# Perpendicular lattice expansion from excess arsenic

An arsenic atom on a gallium site is an antisite defect. If every lattice site is filled and antisites are the sole defects, $N$ antisites per volume give $2N$ more arsenic atoms than gallium atoms per volume: each antisite adds one arsenic atom and removes one gallium atom.

This guide follows the excess arsenic from the density $N$ to the film's lattice spacing along the growth direction, and then back from an X-ray angle to $N$. The result is first solved in a model with one tetrahedron of bonds and one unknown length. At each **Predict** line, stop and commit to an answer before reading on.

## 1. Three lattice constants

Keep these lengths apart:

- $a_s$ is the lattice constant of the stoichiometric substrate, which is cubic and unstrained.
- $a_f$ is the lattice constant the film would have as a free, stress-free cubic crystal.
- $c$ is the lattice constant of the actual film along $[001]$, the growth direction.

The antisites enter through the premise

$$\frac{a_f-a_s}{a_s}=bN ,$$

with $N$ counted per volume of the stress-free film. The film is coherent, so its two in-plane lattice constants equal $a_s$. Its top surface is free, so $c$ takes the value of lowest energy. All cells of the film deform alike.

The quantity sought is the perpendicular expansion relative to the substrate,

$$\varepsilon_\perp=\frac{c-a_s}{a_s}.$$

**Predict.** Let $b>0$. The substrate holds the film at $a_s$ in the plane, which is less than the film's natural $a_f$. Will $c$ be smaller than $a_f$, equal to it, or larger?

One possible candidate is $c=a_f$, since nothing presses on the top surface. The model will decide.

## 2. One tetrahedron

In the zinc-blende structure each atom has four neighbours. With lattice constants $a_x,a_y,a_z$ along the cube axes, the four bond vectors from a gallium-site atom are

$$\tfrac14(a_x,a_y,a_z),\quad \tfrac14(a_x,-a_y,-a_z),\quad \tfrac14(-a_x,a_y,-a_z),\quad \tfrac14(-a_x,-a_y,a_z).$$

The bonds seen from an arsenic-site atom are the same vectors reversed, so their mutual dot products are the same. One tetrahedron therefore describes the whole crystal.

Could the central atom move off centre when the cell is stretched? A half-turn about any cube axis through that atom maps the tetrahedron onto itself and reverses the two displacement components perpendicular to the axis. The energy is thus even in each component taken alone, and the force at the centre vanishes. For the film solved below, the energy also has positive curvature in all three directions there, so the centred position is stable.

Now give the bonds an energy. The Keating form penalises changes of bond length with a constant $\alpha$ and changes of bond angle with a constant $\beta$, both positive. Per pair of atoms,

$$W=\frac{3}{8d^2}\left[\alpha\sum_{i=1}^{4}\left(\mathbf r_i^2-d^2\right)^2+2\beta\sum_{i<j}\left(\mathbf r_i\cdot\mathbf r_j+\frac{d^2}{3}\right)^2\right],\qquad d^2=\frac{3a_f^2}{16}.$$

The factor 2 before $\beta$ counts the two tetrahedra, one centred on each atom of the pair. The energy is zero for the cubic crystal with lattice constant $a_f$.

In this model the antisites are averaged: they set the common natural bond length $d$ through $a_f$, while $\alpha$ and $\beta$ do not depend on $N$.

## 3. The energy is a quadratic form

**Predict.** $W$ contains fourth powers of the lattice constants. Which variables would make it quadratic?

The dot products contain squares of the lattice constants, so use the squares:

$$P=\frac{a_x^2}{a_f^2}-1,\qquad Q=\frac{a_y^2}{a_f^2}-1,\qquad U=\frac{a_z^2}{a_f^2}-1 .$$

Each of the four bond-length terms is

$$\mathbf r_i^2-d^2=\frac{a_f^2}{16}(P+Q+U).$$

The six pairs of bonds fall into three groups of two. For the two pairs that share the sign of their $z$ component,

$$\mathbf r_i\cdot\mathbf r_j+\frac{d^2}{3}=\frac{a_f^2}{16}(U-P-Q),$$

and the other groups follow by exchanging the axes. Insert these and collect terms:

$$W=\frac{a_f^2}{32}\left[(\alpha+3\beta)(P^2+Q^2+U^2)+2(\alpha-\beta)(PQ+QU+UP)\right].$$

No higher powers of $P,Q,U$ have been dropped.

To read off the elastic constants, divide by the volume $a_f^3/4$ of one pair of atoms. For small strains $P\approx2\varepsilon_{xx}$, and likewise for the other axes. The energy density then becomes

$$w=\tfrac12C_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx}),$$

$$C_{11}=\frac{\alpha+3\beta}{a_f},\qquad C_{12}=\frac{\alpha-\beta}{a_f}.$$

Write their ratio as

$$\rho=\frac{C_{12}}{C_{11}}=\frac{\alpha-\beta}{\alpha+3\beta}.$$

## 4. Solve the film

Coherence fixes two of the three variables:

$$P=Q=\frac{a_s^2}{a_f^2}-1 .$$

The remaining unknown is $U=c^2/a_f^2-1$.

**Predict.** Which single equation determines $U$?

The free surface requires $\partial W/\partial U=0$:

$$(\alpha+3\beta)U+(\alpha-\beta)(P+Q)=0\quad\Longrightarrow\quad U=-2\rho P .$$

The coefficient of $U^2$ in $W$ is positive, so this is the minimum. Return to the lengths by multiplying with $a_f^2$:

$$c^2=a_f^2+2\rho\,(a_f^2-a_s^2).$$

This answers the first question. For $b>0$ and $\rho>0$, $c$ is **larger** than $a_f$. The compressed plane pushes the lattice outward along the free direction, beyond its natural length.

Subtract $a_s^2$ from both sides to compare with the substrate:

$$\boxed{\,c^2-a_s^2=(1+2\rho)\,(a_f^2-a_s^2)\,}$$

In the model, the factor $1+2C_{12}/C_{11}$ connects the changes of the *squared* lattice constants without approximation.

## 5. Compare with the general statement

Put $a_f=a_s(1+bN)$ into the boxed relation:

$$\varepsilon_\perp=\sqrt{1+(1+2\rho)\left[(1+bN)^2-1\right]}-1 .$$

**Predict.** What is the term linear in $bN$, and does the quadratic term raise or lower the result?

Expansion gives

$$\varepsilon_\perp=(1+2\rho)\,bN-\rho(1+2\rho)(bN)^2+\dots$$

For $\rho>0$ the quadratic term lowers the result. Relative to the linear term, the shortfall is $\rho bN$ to leading order.

The linear term also follows from elasticity without any choice of bond energy. Take a cubic crystal under linear elasticity and measure strain from its stress-free state. To first order, coherence gives $\varepsilon_{xx}=\varepsilon_{yy}=-bN$. The free surface gives

$$0=\sigma_{zz}=C_{11}\varepsilon_{zz}+C_{12}(\varepsilon_{xx}+\varepsilon_{yy})\quad\Longrightarrow\quad\varepsilon_{zz}=2\frac{C_{12}}{C_{11}}bN .$$

This is the elastic part, measured from $a_f$. The natural expansion $bN$ from $a_s$ to $a_f$ must be added:

$$\boxed{\,\varepsilon_\perp=\left(1+2\frac{C_{12}}{C_{11}}\right)bN\,}$$

The 1 in the bracket is the natural expansion, and the second term is the elastic response to the clamped plane. The model and the general statement agree to first order in $bN$.

## 6. Test the factor at two limits

In terms of the bond constants,

$$1+2\rho=\frac{3\alpha+\beta}{\alpha+3\beta}.$$

**Predict.** What is the factor when $\beta=\alpha$? What does it approach when $\beta\to0$?

- For $\beta=\alpha$, $C_{12}=0$ and the factor is 1. The plane and the normal direction are uncoupled, so $c=a_f$. 
- For $\beta\to0$, the factor approaches 3. The solution tends to $2a_s^2+c^2=3a_f^2$, which says that every bond regains its natural length $d$. The normal direction makes up for both clamped directions.

Between these limits the factor falls steadily as $\beta$ grows, because its derivative with respect to $\beta$ is $-8\alpha/(\alpha+3\beta)^2$.

How quickly does the elastic response fade as the bond angles become stiffer? The curve shows the factor $1+2\rho$, which depends only on the ratio $\beta/\alpha$, and its height above the horizontal line is the elastic part $2\rho$. The fall is steepest at small $\beta/\alpha$: at $\beta/\alpha=1/3$ the factor is already down to 5/3, so two thirds of the largest elastic part is gone.

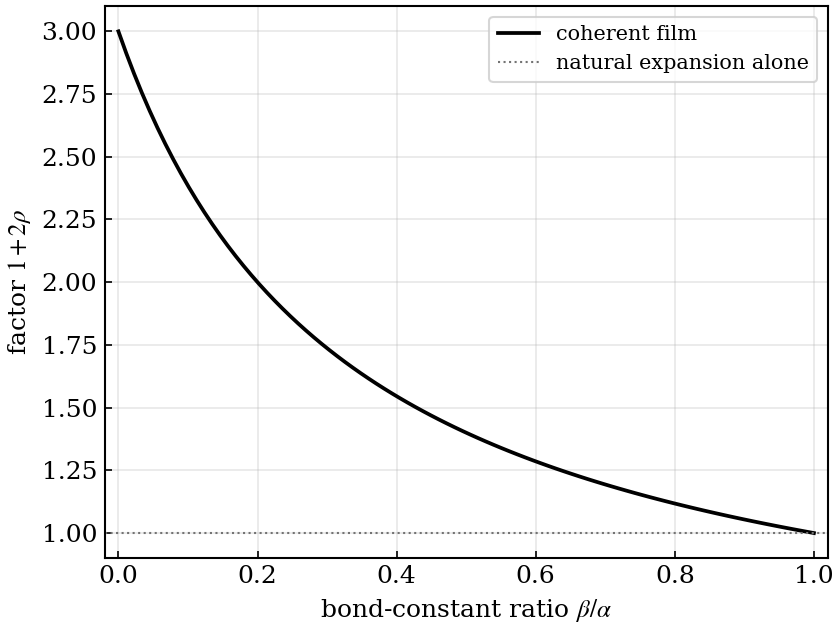

The limits also explain the volume. To first order the free crystal gains the volume fraction $3bN$, while the coherent film gains $(1+2\rho)bN$. For $b>0$ and $\beta>0$ the film gains less.

## 7. Put in numbers

Consider a model film of the GaAs kind, grown at 470 K with $N$ = 10²⁰ cm⁻³. The model parameters are assumed:

- $b$ = 6 × 10⁻²⁴ cm³
- $\alpha$ = 2.5 eV/Å²
- $\beta$ = 0.55 eV/Å²

The results below belong to this model.

The growth temperature does not appear in the formula for $\varepsilon_\perp$. Two premises make this consistent: $N$ stays fixed on cooling, and cooling multiplies $a_s$ and $a_f$ by the same factor. The boxed relation between squares then multiplies $c$ by that factor too, and the ratio $c/a_s$ is unchanged at fixed $\rho$.

The elastic ratio is $\rho$ = 0.4699, so the factor is $1+2\rho$ = 1.940.

**Predict.** The free expansion is $bN$ = 0.0600 %. Estimate the film's perpendicular expansion before looking at the table.

| $N$ (cm⁻³) | free crystal, $bN$ (%) | film, linear formula (%) | film, full model (%) |
|---|---|---|---|
| 1.00 × 10¹⁹ | 0.00600 | 0.011639 | 0.011638 |
| 10²⁰ | 0.0600 | 0.11639 | 0.11635 |
| 1.00 × 10²¹ | 0.600 | 1.1639 | 1.1606 |

The first and last rows use the same assumed parameters at one tenth and ten times the density. In the middle row the full model lies below the linear formula by 0.0282 % of the linear value.

## 8. From X-ray angle to antisite density

Use a symmetric $00l$ reflection, whose planes are parallel to the surface. Let $\theta_s$ and $\theta_f$ be the Bragg angles of substrate and film for the same order $l$ and wavelength $\lambda$. Bragg's law, with refraction left out, reads

$$\lambda=\frac{2a_s}{l}\sin\theta_s=\frac{2c}{l}\sin\theta_f .$$

Both the wavelength and the order cancel:

$$q\equiv\frac{c}{a_s}=\frac{\sin\theta_s}{\sin\theta_f}.$$

**Predict.** On which side of the substrate peak does the film peak lie when $c>a_s$?

A larger spacing needs a smaller sine, so the film peak lies at the smaller angle. With an assumed substrate angle $\theta_s$ = 33°, the film with $N$ = 10²⁰ cm⁻³ has $\theta_s-\theta_f$ = 0.0432°.

To recover the density, first find $q$, then remove the elastic factor, then divide by $b$. The linear formula gives

$$N=\frac{q-1}{b\,(1+2C_{12}/C_{11})},$$

and the full model gives

$$N=\frac1b\left[\sqrt{1+\frac{q^2-1}{1+2\rho}}-1\right].$$

The elastic factor must be removed because $b$ belongs to the free crystal. Dividing $q-1$ by $b$ alone would treat the elastic response as further antisites. In the linear formula this multiplies the inferred density by $1+2\rho$.

## 9. Work it yourself

**Problem 1.** A second film of the same model has its peak 0.03° below the substrate peak. Find $N$, and find the value obtained if the elastic factor is forgotten.

*Answer.* The angles give $q-1$ = 0.08071 %. The full model yields $N$ = 6.94 × 10¹⁹ cm⁻³. Forgetting the elastic factor yields 1.35 × 10²⁰ cm⁻³.

**Problem 2.** Suppose another point defect shrinks the free crystal, so that $b<0$, and let $\rho>0$. Order $a_s$, $a_f$ and $c$ for small $|bN|$.

*Answer.* Now $a_f<a_s$. The term $2\rho(a_f^2-a_s^2)$ is negative, so $c<a_f<a_s$. The plane is stretched, and the normal direction contracts beyond the natural length. The film peak moves to the larger angle.

**Problem 3.** A film has relaxed fully, so that its in-plane lattice constant is $a_f$ instead of $a_s$. Which factor connects $\varepsilon_\perp$ with $bN$?

*Answer.* The factor is 1. With $P=Q=0$, the equation for the free surface gives $U=0$ and $c=a_f$. The factor $1+2C_{12}/C_{11}$ therefore requires coherence as well as a free surface.